# Margin comments on Chou's general solution model

## 1. What is assumed

Components 1, 2 and 3 form one solution phase at fixed temperature $T$ and pressure, with mole fractions $x_1+x_2+x_3=1$. All energies are molar excess Gibbs energies, referred to the pure components in the same phase. Let $G_{ij}(t)$ be the excess energy of the binary $i$–$j$ at $x_i=t$. The first index names the component whose fraction is the argument, so

$$G_{ji}(t)=G_{ij}(1-t).$$

Assume that $G_{ij}(t)=t(1-t)\,f_{ij}(t)$ with $f_{ij}$ continuous on $[0,1]$. The model is then defined by three premises, with $k$ the component absent from the pair $i$–$j$.

**Distances.** For each component,
$$h_i=\int_0^1\left[G_{ij}(t)-G_{ik}(t)\right]^2dt .$$

**Binary points.** Each binary is read at
$$X_{ij}=x_i+\xi_{ij}x_k,\qquad \xi_{ij}=\frac{h_i}{h_i+h_j},\qquad h_i+h_j>0 .$$

**Weights.** The ternary excess energy is
$$G^E=\sum_{i<j}\frac{x_ix_j}{X_{ij}(1-X_{ij})}\,G_{ij}(X_{ij})=\sum_{i<j}x_ix_j\,f_{ij}(X_{ij}).$$

For the pair 1–2, $h_1$ and $h_2$ are the integrals often written $\eta_I$ and $\eta_{II}$. Where $X_{ij}$ equals 0 or 1 the first form of the sum is undefined, and the second form is taken as the definition.

## 2. Why the numbering does not matter

Exchanging $j$ and $k$ leaves $h_i$ unchanged, because the difference is squared. Three integrals therefore serve all three pairs. Exchanging $i$ and $j$ gives $\xi_{ji}=h_j/(h_i+h_j)=1-\xi_{ij}$, hence

$$X_{ji}=x_j+(1-\xi_{ij})x_k=1-X_{ij}.$$

Both labels point to the same binary alloy, and $G^E$ does not depend on the order of the components.

The binaries are also recovered on the edges. At $x_3=0$ the terms 1–3 and 2–3 vanish, since their $f$ is bounded, while $X_{12}=x_1$ and the remaining term is $x_1x_2f_{12}(x_1)=G_{12}(x_1)$.

## 3. The integrals for subregular binaries

Let
$$f_{ij}(t)=A_{ij}+B_{ij}(2t-1),$$
which is $A_{ij}+B_{ij}(x_i-x_j)$ in the binary. Reversing the indices replaces $t$ by $1-t$, so $A_{ji}=A_{ij}$ but $B_{ji}=-B_{ij}$.

Each distance is the integral of the square of $t(1-t)[a+b(2t-1)]$ for some $a$ and $b$. The cross term is odd about $t=1/2$ and integrates to zero. The other two integrals are

$$\int_0^1t^2(1-t)^2dt=\frac1{30},$$

$$\int_0^1t^2(1-t)^2(2t-1)^2dt=\frac1{30}-4\int_0^1t^3(1-t)^3dt=\frac1{30}-\frac1{35}=\frac1{210},$$

where $(2t-1)^2=1-4t(1-t)$ was used. Thus the integral is $a^2/30+b^2/210$. Inserting the differences, with the reversed signs for $G_{21}$, $G_{31}$ and $G_{32}$, gives

$$h_1=\frac{(A_{12}-A_{13})^2}{30}+\frac{(B_{12}-B_{13})^2}{210},$$
$$h_2=\frac{(A_{12}-A_{23})^2}{30}+\frac{(B_{12}+B_{23})^2}{210},$$
$$h_3=\frac{(A_{13}-A_{23})^2}{30}+\frac{(B_{13}-B_{23})^2}{210}.$$

The plus sign in $h_2$ arises because component 2 is the second index in 1–2 and the first in 2–3.

## 4. Where the ternary term comes from

For the pair 1–2,
$$2X_{12}-1=2x_1+2\xi_{12}x_3-(x_1+x_2+x_3)=x_1-x_2+(2\xi_{12}-1)x_3 .$$

Its contribution to $G^E$ is therefore
$$x_1x_2\left[A_{12}+B_{12}(x_1-x_2)\right]+(2\xi_{12}-1)B_{12}\,x_1x_2x_3 .$$

The weight has cancelled the factor $X_{12}(1-X_{12})$, so $A_{12}$ enters as $x_1x_2A_{12}$ whatever the value of $\xi_{12}$. Summing the three pairs,

$$G^E=\sum_{i<j}x_ix_j\left[A_{ij}+B_{ij}(x_i-x_j)\right]+C\,x_1x_2x_3,$$
$$C=\sum_{i<j}(2\xi_{ij}-1)B_{ij}=\sum_{i<j}\frac{h_i-h_j}{h_i+h_j}\,B_{ij}.$$

## 5. The Muggianu limit

Muggianu's construction uses the same weights and reads the pair $i$–$j$ at $(1+x_i-x_j)/2$. Since $1=x_i+x_j+x_k$, this point is $x_i+x_k/2$, which is $\xi_{ij}=1/2$. The first sum in comment 4 is thus the Muggianu value, and $C\,x_1x_2x_3$ is the departure from it.

All three pairs have $\xi_{ij}=1/2$ when $h_1=h_2=h_3>0$. Equality of two distances, say $h_1=h_2>0$, settles the pair 1–2 alone.

## 6. The Toop limit, and the pair it leaves open

Toop's construction with component 1 as the asymmetric one is

$$G^E_{\rm Toop}=\frac{x_2}{1-x_1}G_{12}(x_1)+\frac{x_3}{1-x_1}G_{13}(x_1)+(x_2+x_3)^2\,G_{23}\!\left(\frac{x_2}{x_2+x_3}\right).$$

Suppose $h_1=0$ while $h_2>0$ and $h_3>0$. Then $\xi_{12}=\xi_{13}=0$, both binaries containing component 1 are read at $X=x_1$, and their weights become $x_2/(1-x_1)$ and $x_3/(1-x_1)$. These are Toop's first two terms. With the indices reversed, the same statement reads $\xi_{21}=\xi_{31}=1$.

The third term is different. Toop reads 2–3 at the constant ratio $x_2/(x_2+x_3)$, as Kohler's construction does, whereas Chou's $\xi_{23}=h_2/(h_2+h_3)$ does not depend on composition. For a subregular 2–3 binary, Toop's argument gives $2X-1=(x_2-x_3)/(x_2+x_3)$, and

$$\frac{x_2-x_3}{x_2+x_3}=(x_2-x_3)+x_1\frac{x_2-x_3}{x_2+x_3}.$$

Subtracting the two versions of the 2–3 term leaves, when $h_1=0$,

$$G^E-G^E_{\rm Toop}=B_{23}\,x_1x_2x_3\left[(2\xi_{23}-1)-\frac{x_2-x_3}{x_2+x_3}\right].$$

The whole Toop expression follows if, in addition, $B_{23}=0$.

## 7. Two identical components

Let components 2 and 3 be thermodynamically identical, so that $G_{23}=0$ and $G_{12}(t)=G_{13}(t)$ for every $t$, with $G_{12}$ not identically zero. Then $h_1=0$ and

$$h_2=h_3=\int_0^1G_{12}(t)^2dt>0 .$$

Hence $\xi_{12}=\xi_{13}=0$. The 2–3 term is zero, and

$$G^E=\frac{x_2+x_3}{1-x_1}\,G_{12}(x_1)=G_{12}(x_1).$$

This step used no polynomial form. It concerns the excess part. If the ideal term $RT\sum_i x_i\ln x_i$ is still written with three labels, then with $y=x_2/(x_2+x_3)$ it contains

$$x_2\ln x_2+x_3\ln x_3=(x_2+x_3)\left[\ln(x_2+x_3)+y\ln y+(1-y)\ln(1-y)\right].$$

The terms in $y$ are an entropy of mixing between identical species. They must be dropped, by counting 2 and 3 as one component, before the total Gibbs energy reduces to that of the binary.

## 8. When the rule gives 0/0

The premise $h_i+h_j>0$ is a restriction. Take all $A_{ij}=A$ and $B_{12}=B_{13}=-B_{23}=B\neq0$. Comment 3 gives $h_1=h_2=0$, so $\xi_{12}$ is undefined although $B_{12}\neq0$.

No limiting value repairs this. Change $A_{13}$ to $A+\varepsilon p$ and $A_{23}$ to $A+\varepsilon q$, with $p$ and $q$ not both zero. Then $h_1=\varepsilon^2p^2/30$ and $h_2=\varepsilon^2q^2/30$, so

$$\xi_{12}=\frac{p^2}{p^2+q^2}$$

for every $\varepsilon\neq0$. The limit $\varepsilon\to0$ depends on the ratio $p:q$, and any value from 0 to 1 can be reached.

## 9. What may be held constant in a derivative

The $\xi_{ij}$ contain no mole fractions, so $C$ is constant when amounts $n_i$ are varied at fixed $T$ and pressure. With $n=n_1+n_2+n_3$, the ternary term of the total excess energy is $C\,n_1n_2n_3/n^2$, and its share of the excess chemical potential of component 1 is

$$\Delta\mu_1=\frac{\partial}{\partial n_1}\frac{C\,n_1n_2n_3}{n^2}=C\,x_2x_3(1-2x_1).$$

A temperature derivative is another matter. If the binary parameters depend differentiably on $T$, so do the $\xi_{ij}$ wherever they are defined, and

$$\frac{dC}{dT}=\sum_{i<j}\left[(2\xi_{ij}-1)\frac{dB_{ij}}{dT}+2B_{ij}\frac{d\xi_{ij}}{dT}\right].$$

The ternary term contributes $-x_1x_2x_3\,dC/dT$ to the excess entropy, including the part from $d\xi_{ij}/dT$.

## 10. Numbers for a model Fe–Co–Si melt

Let 1 = Si, 2 = Fe and 3 = Co. The subregular parameters below are assumed values for a model liquid at one fixed temperature and pressure.

| Pair $i$–$j$ | $A_{ij}$ (kJ/mol) | $B_{ij}$ (kJ/mol) |
|---|---|---|
| Si–Fe | −130 | −20 |
| Si–Co | −150 | −30 |
| Fe–Co | −6 | 2 |

The composition is $x_1=$ 0.3, $x_2=$ 0.5, $x_3=$ 0.2.

**Distances.** Comment 3 gives $h_1=$ 13.8, $h_2=$ 514 and $h_3=$ 696, all in (kJ/mol)².

**Binary points.** It follows that $\xi_{12}=$ 0.0262, $\xi_{13}=$ 0.0195 and $\xi_{23}=$ 0.425. The silicon binaries are read at silicon fractions $X_{12}=$ 0.305 and $X_{13}=$ 0.310, and the Fe–Co binary at the iron fraction $X_{23}=$ 0.627.

**Ternary term.** The coefficient is $C=$ 47.5 kJ/mol, and $C\,x_1x_2x_3=$ 1.42 kJ/mol.

**Excess energy.** The Muggianu value is −28.62 kJ/mol, so Chou's model gives

$G^E=$ −27.20 kJ/mol.

Toop's expression with silicon as the asymmetric component gives −27.09 kJ/mol. For this model melt Chou's result lies closer to Toop's than to Muggianu's. Relative to Muggianu, the excess chemical potential of silicon is shifted by $\Delta\mu_1=$ 1.90 kJ/mol.

Chou's curve runs between the other two, much nearer to Toop's than to Muggianu's, and all three meet at the Si–Co and Si–Fe edges. Plotted is the excess energy against the iron fraction $x_2$ at fixed $x_1=$ 0.3, with cobalt as the remainder and the binary parameters of the table. The vertical line marks the composition calculated above, $x_2=$ 0.5.

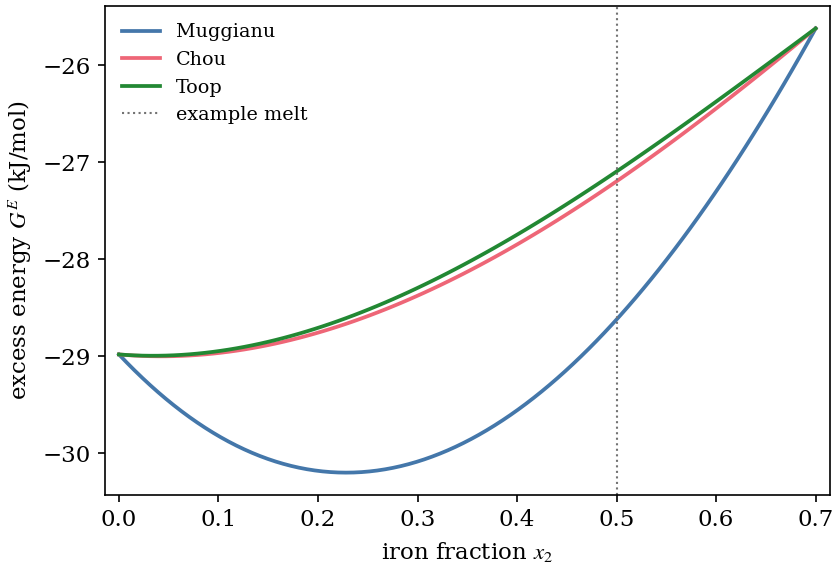

